# Optimal Ramsey time for estimating a qubit frequency

## Result

A spin qubit is interrogated by Ramsey sequences with free-evolution time $t$. At the quadrature point, with contrast $V(t)=V_0e^{-(t/T_2^*)^2}$, one shot carries the Fisher information

$$F(t)=V_0^2\,t^2\,e^{-2(t/T_2^*)^2}$$

about the mean angular frequency of the qubit.

- For a fixed number of shots, the best time is $t=T_2^*/\sqrt2$.
- For a fixed total free-evolution time, the best time is $t=T_2^*/2$.
- For a fixed total time that includes a constant overhead $t_d>0$ per shot, the best time lies between these two values.

**Conventions and premises.** The detuning $\delta=\omega-\omega_r$ is the mean qubit angular frequency minus the known reference angular frequency. Both $\pi/2$ pulses are instantaneous and free of error. Readout flips the outcome with probability $\epsilon<1/2$, equal for both outcomes, and $V_0=1-2\epsilon$. In each shot the detuning is $\delta+\xi$, where $\xi$ is constant during the shot and is drawn independently for each shot from a Gaussian of mean zero and standard deviation $\sigma>0$. The quantities $V_0$, $\sigma$ and $t$ are known, and $\delta$ is the one unknown.

## Problem 1: The contrast

Show that the probability of the outcome "+" is

$$P=\tfrac12\left[1+V(t)\cos(\delta t+\varphi)\right],\qquad V(t)=V_0e^{-(t/T_2^*)^2},\qquad T_2^*=\frac{\sqrt2}{\sigma},$$

where $\varphi$ is the adjustable phase of the second pulse.

**Solution.** In the rotating frame the first pulse and the free evolution prepare $(|0\rangle+e^{-i(\delta+\xi)t}|1\rangle)/\sqrt2$. The second pulse and an ideal readout project onto $(|0\rangle+e^{i\varphi}|1\rangle)/\sqrt2$. The probability of this projection is

$$p=\tfrac14\left|1+e^{-i[(\delta+\xi)t+\varphi]}\right|^2=\tfrac12\left\{1+\cos[(\delta+\xi)t+\varphi]\right\}.$$

Readout errors change $p$ into $(1-\epsilon)p+\epsilon(1-p)=\tfrac12+V_0(p-\tfrac12)$, which multiplies the cosine by $V_0$.

It remains to average over $\xi$. The Gaussian is even, so $\langle\sin\xi t\rangle=0$, and its characteristic function gives $\langle\cos\xi t\rangle=e^{-\sigma^2t^2/2}$. Hence

$$\langle\cos[(\delta+\xi)t+\varphi]\rangle=e^{-\sigma^2t^2/2}\cos(\delta t+\varphi).$$

Setting $\sigma^2/2=1/(T_2^*)^2$ gives the stated form.

## Problem 2: Information at the quadrature point

Let $\theta=\delta t+\varphi$ and $t>0$. Show that the information per shot about $\delta$ is

$$F=\frac{V^2t^2\sin^2\theta}{1-V^2\cos^2\theta}\le V^2t^2,$$

with equality at $\cos\theta=0$, the quadrature point. Show also that a locally unbiased estimator from $N$ shots reaches the variance $1/(NV^2t^2)$ there.

**Solution.** For a binary outcome the definition of Fisher information gives

$$F=\frac{(\partial_\delta P)^2}{P}+\frac{(\partial_\delta P)^2}{1-P}=\frac{(\partial_\delta P)^2}{P(1-P)}.$$

The phase $\varphi$ is a fixed setting, so $\partial_\delta P=-\tfrac12Vt\sin\theta$. With $P(1-P)=\tfrac14(1-V^2\cos^2\theta)$ the stated fraction follows.

For the bound, compare denominator and numerator:

$$(1-V^2\cos^2\theta)-\sin^2\theta=(1-V^2)\cos^2\theta\ge0.$$

Since $V<1$ for $t>0$, equality requires $\cos\theta=0$.

To work at this point, take a prior value $\delta_g$ and set $\varphi=-\pi/2-\delta_gt$. Then $P=\tfrac12\{1+V\sin[(\delta-\delta_g)t]\}$. If "+" occurs $k$ times in $N$ shots, use

$$\hat\delta=\delta_g+\frac{2k/N-1}{Vt}.$$

Its mean is $\delta_g+\sin[(\delta-\delta_g)t]/t$. At $\delta=\delta_g$ this mean equals $\delta$ and has unit slope in $\delta$, so the estimator is locally unbiased. There $k$ has variance $N/4$, and therefore

$$\operatorname{Var}\hat\delta=\frac{4}{N^2V^2t^2}\,\frac N4=\frac1{NV^2t^2}.$$

The shots are independent, so their information adds to $NV^2t^2$, and the estimator attains the Cramér–Rao bound at $\delta=\delta_g$.

## Problem 3: Fixed number of shots

Show that $F(t)=V_0^2t^2e^{-2(t/T_2^*)^2}$ has its maximum over $t>0$ at

$$t_1=\frac{T_2^*}{\sqrt2},\qquad F(t_1)=\frac{V_0^2(T_2^*)^2}{2e}.$$

**Solution.** Differentiation gives

$$\frac{dF}{dt}=2V_0^2\,t\left[1-\frac{2t^2}{(T_2^*)^2}\right]e^{-2(t/T_2^*)^2}.$$

The bracket is positive for $t<t_1$ and negative for $t>t_1$, so $t_1$ is the global maximum. There $t_1^2=(T_2^*)^2/2$ and the exponential is $e^{-1}$, which gives the stated value.

## Problem 4: Fixed total free-evolution time

A total free-evolution time $\tau$ is divided into $N=\tau/t$ shots, with $N$ an integer. Show that the information per unit free-evolution time, $R(t)=F(t)/t$, has its maximum at

$$t_2=\frac{T_2^*}2,\qquad R(t_2)=\frac{V_0^2T_2^*}{2\sqrt e}.$$

**Solution.** The total information is $NF=\tau R$, so at fixed $\tau$ the rate $R$ must be maximised. From $R=V_0^2te^{-2(t/T_2^*)^2}$,

$$\frac{dR}{dt}=V_0^2\left[1-\frac{4t^2}{(T_2^*)^2}\right]e^{-2(t/T_2^*)^2}.$$

The derivative changes from positive to negative at $t_2$, where the exponential is $e^{-1/2}$.

The two optima differ because a shorter shot leaves room for more shots. Choosing $t_1$ in place of $t_2$ keeps the fraction

$$\frac{R(t_1)}{R(t_2)}=\sqrt{\frac2e}$$

of the largest rate, which is 0.858.

## Problem 5: Constant overhead per shot

Initialisation, pulses and readout add a time $t_d>0$ to each shot. Let $x=t/T_2^*$ and $q=t_d/T_2^*$. Show that $W(t)=F(t)/(t+t_d)$ has one maximum, given by the positive root of

$$g(x)=x(4x^2-1)+2q(2x^2-1)=0,$$

and that this root satisfies $1/2<x<1/\sqrt2$.

**Solution.** Apart from a constant factor, $W$ is $x^2e^{-2x^2}/(x+q)$. Its logarithmic derivative is

$$\frac2x-4x-\frac1{x+q}=-\frac{g(x)}{x(x+q)}.$$

For $0<x\le1/2$ the first term of $g$ is not positive and the second is negative, so $g<0$. For $x\ge1/\sqrt2$ the first term is positive and the second is not negative, so $g>0$. Between these values $g'(x)=12x^2-1+8qx>0$. Thus $g$ has one positive root, and $W$ rises before it and falls after it.

The root stays bounded, which fixes both limits. As $q\to0$, $g=0$ requires $x(4x^2-1)\to0$, and $x>1/2$ then gives $x\to1/2$. As $q\to\infty$, division of $g=0$ by $2q$ gives $2x^2-1\to0$, so $x\to1/\sqrt2$. These are the optima of Problems 4 and 3.

The optimal time with overhead is compared with its two limits, $t_2$ and $t_1$, in the plot of $t/T_2^*$ against $t_d/T_2^*$, which holds for any $V_0$. The optimum leaves $t_2$ and approaches $t_1$ as the overhead grows, and most of the change falls within a factor of ten on either side of $t_d=T_2^*$.

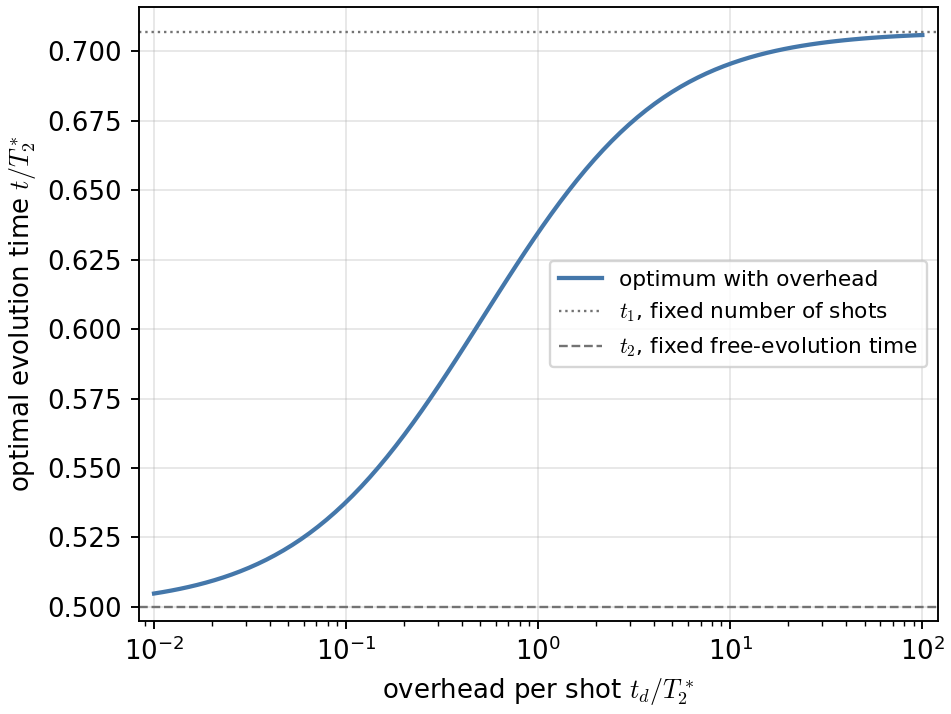

## Problem 6: A dot in natural silicon

A model quantum dot in natural silicon has the given value $T_2^*=$ 1 µs. Assume $V_0=$ 0.8 and an overhead $t_d=$ 10 µs. Find:

1. the three optimal times;
2. the frequency uncertainty for 1000 shots at $t_1$;
3. the frequency uncertainty for a total free-evolution time of 1 ms at $t_2$.

**Solution.** Problems 3 and 4 give $t_1=$ 0.707 µs and $t_2=$ 0.500 µs. Neither value depends on the assumed $V_0$ or $t_d$. With $q=$ 10, the root in Problem 5 is $x=$ 0.6955, so the third optimum is $t_3=$ 0.6955 µs.

| Time | $F$ (µs²) | $F/t$ (ns) | $F/(t+t_d)$ (ns) |
|---|---|---|---|
| $t_2$ | 0.097045 | 194.09 | 9.2424 |
| $t_3$ | 0.11766 | 169.17 | 11.001 |
| $t_1$ | 0.11772 | 166.48 | 10.995 |

Each column has its largest entry at the time derived for it.

The estimator of Problem 2 has the standard deviation $1/\sqrt{NF}$ in angular frequency at $\delta=\delta_g$. Division by $2\pi$ converts it to ordinary frequency.

For the fixed number of shots,

$$\Delta f_1=\frac1{2\pi\sqrt{N F(t_1)}},$$

which is 14.7 kHz.

For the fixed free-evolution time, $N=\tau/t_2=$ 2000 shots and

$$\Delta f_2=\frac1{2\pi\sqrt{\tau R(t_2)}},$$

which is 11.4 kHz.

Both uncertainties belong to the model with the assumed $V_0$. With the assumed overhead included in the time budget, the choice $t_1$ yields 99.95 % of the largest information rate, and $t_2$ yields 84.0 %. For this dot, $t_1$ is therefore the better of the two simple choices when total time, overhead included, is limited.